\appendix
\section{The equilibrium assumption in the rate law of surface disproportionation}

A copper(I) precursor CuXL, with an anionic ligand X and a neutral ligand L, is taken to deposit copper in two steps,
\begin{equation}
\mathrm{CuXL(g)} + {*} \;\rightleftharpoons\; \mathrm{CuX^{*}} + \mathrm{L(g)},
\label{eq:exchange}
\end{equation}
\begin{equation}
2\,\mathrm{CuX^{*}} \;\longrightarrow\; \mathrm{Cu} + \mathrm{CuX_2(g)} + 2\,{*},
\label{eq:disp}
\end{equation}
where $*$ is a vacant site and $\mathrm{CuX^{*}}$ an adsorbed fragment. The rate law with ligand inhibition rests on the assumption that the exchange step~\eqref{eq:exchange} is equilibrated. This appendix drops that assumption, keeps the other premises, and derives the resulting corrections to the rate and to the reaction orders. They are then evaluated for a model of Cu(hfac)(2-butyne) on a ruthenium liner at saturated coverage.

\subsection{Premises and the equilibrium rate law}

The following premises hold throughout.
\begin{enumerate}
\item The sites form a lattice on which all sites are equivalent, all nearest-neighbour pairs are equivalent, and each site has $z$ nearest neighbours. A site is vacant or holds one CuX. The adsorbates have no lateral interaction energy, and neither L nor $\mathrm{CuX_2}$ occupies sites.
\item The gas is ideal and has the temperature $T$ of the surface. The partial pressures at the surface, $P$ of the precursor and $P_L$ of the free ligand, are positive and held fixed.
\item The exchange follows mass action. A vacant site is filled with frequency $a=k_aP$, and an occupied site is emptied by the reverse step with frequency $b=k_dP_L$. By detailed balance the equilibrium constant is $K=k_a/k_d$, a pure number.
\item Each pair of occupied nearest neighbours reacts irreversibly with frequency $w$. The event deposits one copper atom and leaves two vacant sites with unchanged rate constants.
\end{enumerate}

Let $\theta$ be the probability that a site is occupied, and $p$ the probability that both sites of a nearest-neighbour pair are occupied. There are $z/2$ pairs per site, so the number of copper atoms deposited per site and unit time is
\begin{equation}
R = kp, \qquad k=\frac{zw}{2}.
\label{eq:rate}
\end{equation}
The rate per unit area is $N_sR$, where $N_s$ is the areal density of sites.

If the exchange is equilibrated, its forward and reverse rates are equal, $a(1-\theta)=b\theta$. The coverage then takes the value
\begin{equation}
\theta_0=\frac{a}{a+b}=\frac{KP}{P_L+KP}.
\label{eq:theta0}
\end{equation}
Sites without lateral interaction are occupied independently at equilibrium, so $p=\theta_0^2$ and the rate is
\begin{equation}
R_0=k\theta_0^2=k\left(\frac{KP}{P_L+KP}\right)^{2}.
\label{eq:R0}
\end{equation}
The reaction orders are defined as $n_P=\partial\ln R/\partial\ln P$ and $n_L=\partial\ln R/\partial\ln P_L$, each at fixed temperature and fixed pressure of the other gas. For Eq.~\eqref{eq:R0} they are
\begin{equation}
n_P^{(0)}=2(1-\theta_0), \qquad n_L^{(0)}=-2(1-\theta_0).
\label{eq:orders0}
\end{equation}
As $KP/P_L$ rises from zero to infinity, the order in precursor goes from $2$ to $0$ and the order in ligand from $-2$ to $0$. Their sum vanishes because $R_0$ depends on the pressures through the ratio $P/P_L$. Saturated coverage means $1-\theta\ll1$, which for the equilibrium law is the condition $KP\gg P_L$.

\subsection{Where the assumption enters}

An adsorbate arrives by the forward exchange and leaves either by the reverse exchange or by reaction with one of its $z$ neighbours. The last channel removes $zwp=2kp$ adsorbates per site and unit time, two for each copper atom deposited. Hopping between sites conserves the number of adsorbates, so at any mobility
\begin{equation}
\frac{d\theta}{dt}=a(1-\theta)-b\theta-2kp .
\label{eq:balance}
\end{equation}
In the steady state, division by $a+b$ gives
\begin{equation}
\theta=\theta_0-\epsilon p, \qquad \epsilon=\frac{2k}{a+b}=\frac{2k}{k_aP+k_dP_L}.
\label{eq:steady}
\end{equation}
The parameter $\epsilon$ compares the frequency $2k$ at which reaction removes an adsorbate from a full layer with the frequency $a+b$ at which exchange restores the equilibrium occupation of a site.

The equilibrium assumption is thus used twice in Eq.~\eqref{eq:R0}. It first discards the term $\epsilon p$ in Eq.~\eqref{eq:steady}, which is the drain of adsorbates into the product. It then supplies the independence of neighbouring sites, by which $p$ factorises. Once the exchange is out of equilibrium, factorisation needs a separate premise about the mobility of CuX. Two limits are treated below. In a \emph{mixed} layer, hopping is taken to be so fast compared with exchange and reaction that the adsorbates are randomly placed and $p=\theta^2$. In an \emph{immobile} layer there is no hopping, and $p$ follows from its own balance equation.

\subsection{The rate in a mixed layer}

With $p=\theta^2$, Eq.~\eqref{eq:steady} is a quadratic equation. In terms of the ratio $y=\theta/\theta_0$ it reads
\begin{equation}
y=1-\delta y^2, \qquad
\delta=\epsilon\theta_0=\frac{2k\,k_aP}{(k_aP+k_dP_L)^2}.
\label{eq:quadratic}
\end{equation}
The product of the two roots is $-1/\delta$, so one root is positive and the other negative. The positive root gives the coverage and the rate,
\begin{equation}
\theta=\frac{2\theta_0}{1+\sqrt{1+4\delta}}, \qquad
\frac{R}{R_0}=y^2=\frac{4}{\left(1+\sqrt{1+4\delta}\right)^2}.
\label{eq:full}
\end{equation}
The whole departure from Eq.~\eqref{eq:R0} is therefore governed by the single number $\delta$. Iterating Eq.~\eqref{eq:quadratic} from $y=1$ yields $y=1-\delta+2\delta^2+O(\delta^3)$, and squaring yields
\begin{equation}
R=R_0\left[1-2\delta+5\delta^2+O(\delta^3)\right].
\label{eq:series}
\end{equation}
The first correction is $-2\delta R_0$. It is negative because the reaction lowers the coverage, and it is twice the relative change of coverage because the rate is quadratic in $\theta$.

The remainder can be bounded without a series. The square of Eq.~\eqref{eq:quadratic} is $y^2=1-2\delta y^2+\delta^2y^4$. Since $0<y<1$, the right-hand side exceeds $1-2\delta$. Inserting this lower bound for $y^2$ in the second term, and the upper bound $y^4<1$ in the third, gives
\begin{equation}
1-2\delta<\frac{R}{R_0}<1-2\delta+5\delta^2
\label{eq:bounds}
\end{equation}
for every $\delta>0$. The first-order term thus overstates the loss of rate, by less than $5\delta^2R_0$.

To display the pressure dependence, define the ligand pressure $P_*$ at which the reverse exchange and the reaction empty a full layer equally fast:
\begin{equation}
P_*=\frac{2k}{k_d}, \qquad
\delta=\frac{P_*}{P_L}\,\theta_0(1-\theta_0).
\label{eq:Pstar}
\end{equation}
At fixed $P_L$, the parameter $\delta$ vanishes for both $P\to0$ and $P\to\infty$. It has its maximum, $P_*/(4P_L)$, at $\theta_0=1/2$. On the saturated side it approaches $2k/(k_aP)=P_*/(KP)$ from below. Expanding Eq.~\eqref{eq:full} in $1/P$ at fixed $P_L$ then gives
\begin{equation}
R=k\left[1-\frac{2(P_L+P_*)}{KP}+O(P^{-2})\right].
\label{eq:saturated}
\end{equation}
The plateau $R=k$ is the same as in the equilibrium law. In the approach to the plateau, the first correction acts as an added ligand pressure $P_*$, because disproportionation creates vacancies just as the reverse exchange does.

The steady state is stable. If $\theta(t)$ is the coverage at time $t$ and $\theta$ its steady value, Eq.~\eqref{eq:balance} with $p=\theta(t)^2$ gives for the difference $\Delta=\theta(t)-\theta$
\begin{equation}
\frac{d\Delta}{dt}=-\left\{a+b+2k\left[\theta(t)+\theta\right]\right\}\Delta .
\label{eq:relax}
\end{equation}
Any initial deviation therefore decays at least as fast as $\exp(-t/\tau)$, with $\tau=1/(a+b)$. Since $R\le k$, no more than $k\tau=\epsilon/2$ copper atoms per site are deposited during one interval $\tau$.

\subsection{Distance from equilibrium and reaction orders}

The distance of the exchange from equilibrium is measured by the ratio $\eta$ of its reverse rate to its forward rate. In the mixed layer the steady balance is $a(1-\theta)=b\theta+2k\theta^2$, so
\begin{equation}
\eta=\frac{b\theta}{a(1-\theta)}=\frac{1}{1+\lambda}, \qquad
\lambda=\frac{2k\theta}{b}=\frac{P_*}{P_L}\,\theta .
\label{eq:eta}
\end{equation}
Here $\lambda$ is the number of adsorbates consumed by disproportionation for each one returned to the gas as CuXL. The ratio $\eta$ also equals the reaction quotient $P_L\theta/[P(1-\theta)]$ divided by $K$. The Gibbs energy change per forward exchange event is consequently
\begin{equation}
\Delta G=k_BT\ln\eta=-k_BT\ln(1+\lambda),
\label{eq:dG}
\end{equation}
with $k_B$ the Boltzmann constant. Equilibration of the step means $\lambda\ll1$.

Comparison of Eqs.~\eqref{eq:Pstar} and \eqref{eq:eta} shows that the two measures of the correction are related by $\lambda=y\delta/(1-\theta_0)$. At saturation the denominator is small, so a small $\delta$ does not imply a small $\lambda$. In the limit $P\to\infty$ at fixed $P_L$, $\delta$ tends to zero while $\lambda$ tends to $P_*/P_L$. Raising the precursor pressure thus removes the error in the rate without equilibrating the exchange. The departure from equilibrium appears in the vacancy fraction, for which Eqs.~\eqref{eq:theta0} and \eqref{eq:eta} give
\begin{equation}
\frac{1-\theta}{1-\theta_0}=y\,(1+\lambda).
\label{eq:vacancy}
\end{equation}

The orders follow from differentiating the steady balance. With $D=a+b+4k\theta$,
\begin{equation}
\frac{\partial\theta}{\partial\ln P}=\frac{a(1-\theta)}{D}=\frac{\theta\,(b+2k\theta)}{D},
\qquad
\frac{\partial\theta}{\partial\ln P_L}=-\frac{b\theta}{D}.
\label{eq:derivs}
\end{equation}
Equation~\eqref{eq:full} implies $1+2\delta y=\sqrt{1+4\delta}$, and hence $D=(a+b)\sqrt{1+4\delta}$. Multiplying each derivative by $2/\theta$, as $R=k\theta^2$ requires, gives
\begin{equation}
n_P=1-\frac{2\theta_0-1}{\sqrt{1+4\delta}}, \qquad
n_L=-\frac{2(1-\theta_0)}{\sqrt{1+4\delta}}.
\label{eq:orders}
\end{equation}
Because $\delta$ vanishes at both ends of the range of $P$, the limiting orders of Eq.~\eqref{eq:orders0} are preserved. Between the limits, to first order in $\delta$,
\begin{equation}
n_P\simeq n_P^{(0)}+2\delta\,(2\theta_0-1), \qquad
n_L\simeq n_L^{(0)}\,(1-2\delta).
\label{eq:orders1}
\end{equation}
The order in ligand changes by the same fraction as the rate. The order in precursor acquires an additive term that approaches $2\delta$ at saturation, where $n_P^{(0)}$ is itself small. Its relative change is therefore set by $\lambda$: Eq.~\eqref{eq:derivs} gives $n_P/n_P^{(0)}=(1+\lambda)/\sqrt{1+4\delta}$.

The sum and the ratio of the orders separate the two parameters,
\begin{equation}
n_P+n_L=1-\frac{1}{\sqrt{1+4\delta}}, \qquad
-\frac{n_L}{n_P}=\eta .
\label{eq:sumratio}
\end{equation}
The sum is the order in total pressure at fixed gas composition. It equals $2\delta$ to first order, which is the fractional loss of rate. The ratio gives the reversibility of the exchange. For a mixed layer, the two orders at one operating point thus determine both the error of Eq.~\eqref{eq:R0} and the distance from equilibrium, without knowledge of the rate constants.

\subsection{The first correction in an immobile layer}

Without hopping, an occupied pair is formed when the vacant member of a half-occupied pair is filled. Each of the two half-occupied configurations has probability $\theta-p$. An occupied pair is lost by reverse exchange at either site, by its own reaction, or by the reaction of one member with one of its $z-1$ other neighbours. Hence
\begin{equation}
\frac{dp}{dt}=2a(\theta-p)-2bp-wp-w\sum_{l=1}^{2(z-1)}q_l ,
\label{eq:pair}
\end{equation}
where $l$ labels the bonds that join a member of the pair to a third site, and $q_l$ is the probability that all three sites are occupied. With $w/(a+b)=\epsilon/z$, the steady state obeys
\begin{equation}
p=\theta_0\theta-\frac{\epsilon}{2z}\Bigl(p+\sum_l q_l\Bigr).
\label{eq:pairsteady}
\end{equation}

We expand the probabilities in powers of $\epsilon$ at fixed $\theta_0$. At $\epsilon=0$ the sites are independent, so $p=\theta_0^2$ and $q_l=\theta_0^3$. These values suffice in the terms that already carry a factor $\epsilon$, and the first order needs no further closure of the equations. Equation~\eqref{eq:steady} gives $\theta=\theta_0-\epsilon\theta_0^2+O(\epsilon^2)$, the same as in the mixed layer. Equation~\eqref{eq:pairsteady} then gives
\begin{equation}
p=\theta_0^2-\epsilon\theta_0^3-\frac{\epsilon}{2z}\left[\theta_0^2+2(z-1)\theta_0^3\right]+O(\epsilon^2).
\label{eq:pairfirst}
\end{equation}
Subtracting $\theta^2=\theta_0^2-2\epsilon\theta_0^3+O(\epsilon^2)$ leaves the covariance of neighbouring occupations,
\begin{equation}
p-\theta^2=\frac{\epsilon}{z}\,\theta_0^2\left(\theta_0-\frac12\right)+O(\epsilon^2),
\label{eq:cov}
\end{equation}
and the rate becomes
\begin{equation}
\frac{R}{R_0}=1-2\delta+\frac{\epsilon\,(2\theta_0-1)}{2z}+O(\epsilon^2).
\label{eq:immobile}
\end{equation}
The loss of independence thus enters at the same order in $\epsilon$ as the loss of coverage. Below half coverage it lowers the rate further. Above half coverage it offsets a fraction $(2\theta_0-1)/(4z\theta_0)$ of the term $-2\delta$, and this fraction rises to $1/(4z)$ as $\theta_0\to1$.

The saturated limit can be obtained by counting as well. A reaction event in a full layer leaves two adjacent vacancies. Each lasts for a mean time $1/a$ and blocks $z$ pairs, which amounts to a total blocked time of $2z/a$. The pair formed by the two vacancies themselves is counted twice for as long as both are empty, a mean time $1/(2a)$. The corrected total is $(2z/a)[1-1/(4z)]$. For an immobile layer, $P_*$ in Eq.~\eqref{eq:saturated} is accordingly replaced by $[1-1/(4z)]P_*$.

\subsection{Size of the correction for Cu(hfac)(2-butyne) on a ruthenium liner}

Let X be hexafluoroacetylacetonate (hfac) and L be 2-butyne, with a precursor mass $m=325$~amu. The conditions are $T=450$~K, $P=10$~Pa and $P_L=1$~Pa. The liner is represented by a model surface with the following assumed parameters: a triangular site lattice with $z=6$ and $N_s=2$~nm$^{-2}$, an equilibrium constant $K=10$, a disproportionation constant $k=5$~s$^{-1}$, and a probability $S=0.01$ that a precursor molecule striking a vacant site undergoes the exchange. All results below belong to this model and are not measured properties of the precursor on ruthenium.

The Hertz--Knudsen flux of an ideal gas, shared among the sites and multiplied by $S$, fixes the forward constant,
\begin{equation}
k_a=\frac{S}{N_s\sqrt{2\pi mk_BT}} .
\label{eq:ka}
\end{equation}
This gives $k_a=34.4$~Pa$^{-1}$\,s$^{-1}$ and $k_d=k_a/K=3.44$~Pa$^{-1}$\,s$^{-1}$. The exchange frequencies are $a=344$~s$^{-1}$ and $b=3.44$~s$^{-1}$, and $P_*=2.90$~Pa. The frequency $2k$ lies between $b$ and $a$: disproportionation is slower than the filling of vacancies but faster than the reverse exchange. The equilibrium law predicts $\theta_0=0.9901$ and $N_sR_0=9.80$ copper atoms per nm$^2$ and second. The expansion parameters are $\epsilon=0.0287$ and $\delta=0.0285$.

Premise 4 treats the sites as unchanged by the deposit. For an initially bare liner we therefore apply the constants at times short compared with $1/k=200$~ms, while much less than one copper atom per site has formed. The relaxation time is $\tau=2.87$~ms, during which at most $0.014$ atoms per site are deposited. The steady-state results describe the liner in the interval $\tau\ll t\ll1/k$.

In the mixed layer the first correction lowers the rate by $2\delta=5.69$\,\%. The full solution~\eqref{eq:full} lowers it by $5.32$\,\%, to $N_sR=9.28$~nm$^{-2}$\,s$^{-1}$. The difference of $0.38$ percentage points lies within the bound $5\delta^2=0.40$\,\% of Eq.~\eqref{eq:bounds}. In the immobile layer the correlation term of Eq.~\eqref{eq:immobile} restores $0.23$ percentage points, so the first-order loss is $5.46$\,\%. The choice between the two limits of mobility thus changes the first correction by less than the second-order term of the mixed layer.

The vacancies and the order in precursor change by much larger factors than the rate. The mixed layer remains close to saturation, with $\theta=0.9634$, but its vacancy fraction is $3.69$ times the equilibrium value. With $\lambda=2.80$, the reverse exchange runs at a fraction $\eta=0.263$ of the forward rate, and $\Delta G=-51.7$~meV, larger in magnitude than $k_BT=38.8$~meV. The order in precursor rises from $0.0198$ to $0.0712$, whereas the order in ligand moves from $-0.0198$ to $-0.0188$. Table~\ref{tab:sizes} extends these results to three other pairs of pressures.

\begin{table}[htbp]
\centering
\caption{Steady state of the mixed layer on the model liner at $450$~K. The loss of rate $1-R/R_0$ is from Eq.~\eqref{eq:full}, $\eta$ from Eq.~\eqref{eq:eta}, and the orders from Eqs.~\eqref{eq:orders0} and \eqref{eq:orders}.}
\label{tab:sizes}
\begin{tabular}{cccccccc}
\hline
$P$ (Pa) & $P_L$ (Pa) & $\theta$ & loss (\%) & $\eta$ & $n_P^{(0)}$ & $n_P$ & $n_L$ \\
\hline
$10$ & $1$ & $0.963$ & $5.32$ & $0.263$ & $0.0198$ & $0.0712$ & $-0.0188$ \\
$100$ & $1$ & $0.996$ & $0.575$ & $0.257$ & $0.0020$ & $0.0077$ & $-0.0020$ \\
$10$ & $0.1$ & $0.972$ & $5.41$ & $0.0342$ & $0.0020$ & $0.0552$ & $-0.0019$ \\
$100$ & $10$ & $0.987$ & $0.565$ & $0.777$ & $0.0198$ & $0.0253$ & $-0.0197$ \\
\hline
\end{tabular}
\end{table}

The second row shows that a higher precursor pressure reduces the loss of rate and leaves $\eta$ nearly unchanged. The third shows that a lower ligand pressure drives the exchange further from equilibrium and leaves the loss nearly unchanged. In the fourth row both pressures are ten times those of the first. Equation~\eqref{eq:R0} assigns the same rate to these two rows, whereas the steady-state rate is higher in the fourth by $5.0$\,\%. At fixed $K$, temperature and pressures, $\delta$ is proportional to the combination $kN_s/S$ of the assumed parameters. The dimensionless entries of the fourth row therefore also apply at the original pressures if $S$ is ten times larger.

For the mixed layer, Eq.~\eqref{eq:bounds} and the inequality $\delta<2k/(k_aP)$ show that the loss of rate is less than $4k/(k_aP)$ at any ligand pressure. On the model liner it is therefore below $1$\,\% whenever $P$ exceeds $4k/(k_a\times1\,\%)$, which is $58.1$~Pa. Equilibration of the exchange at saturation, and with it the equality of $n_P$ and $-n_L$, requires the separate condition $P_L\gg P_*=2.90$~Pa.

The plot below shows the loss of rate $1-R/R_0$, its first-order estimate $2\delta$ and the imbalance $1-\eta$ of the exchange against $P$, for the mixed layer on the model liner at $T=450$~K and $P_L=1$~Pa. The loss peaks at $P=P_L/K=0.10$~Pa, where $2\delta$ overstates it most, and at saturation it falls as $1/P$, lying below the marked $1$\,\% beyond $58.1$~Pa. The imbalance instead rises to the plateau $P_*/(P_L+P_*)=74$\,\%, so the equilibrium rate law becomes accurate while the exchange remains far from equilibrium.

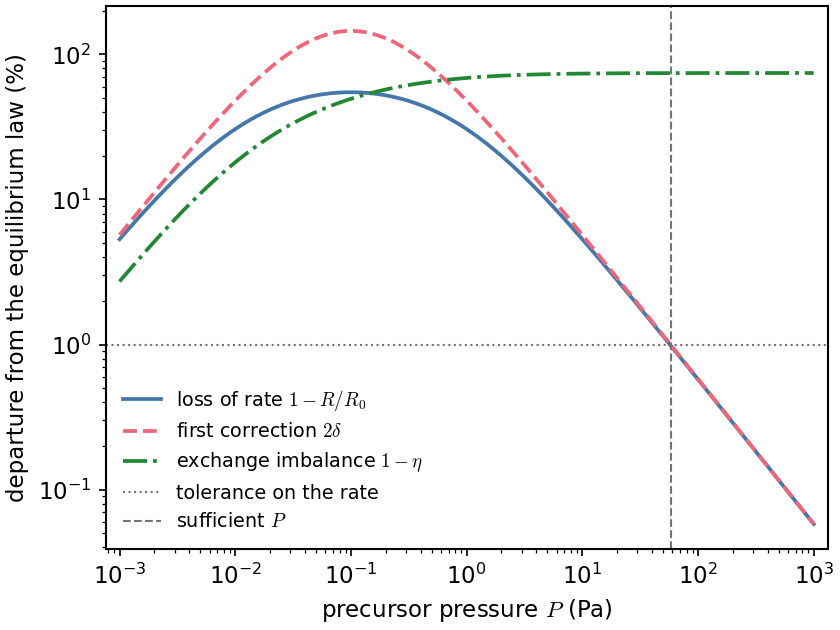

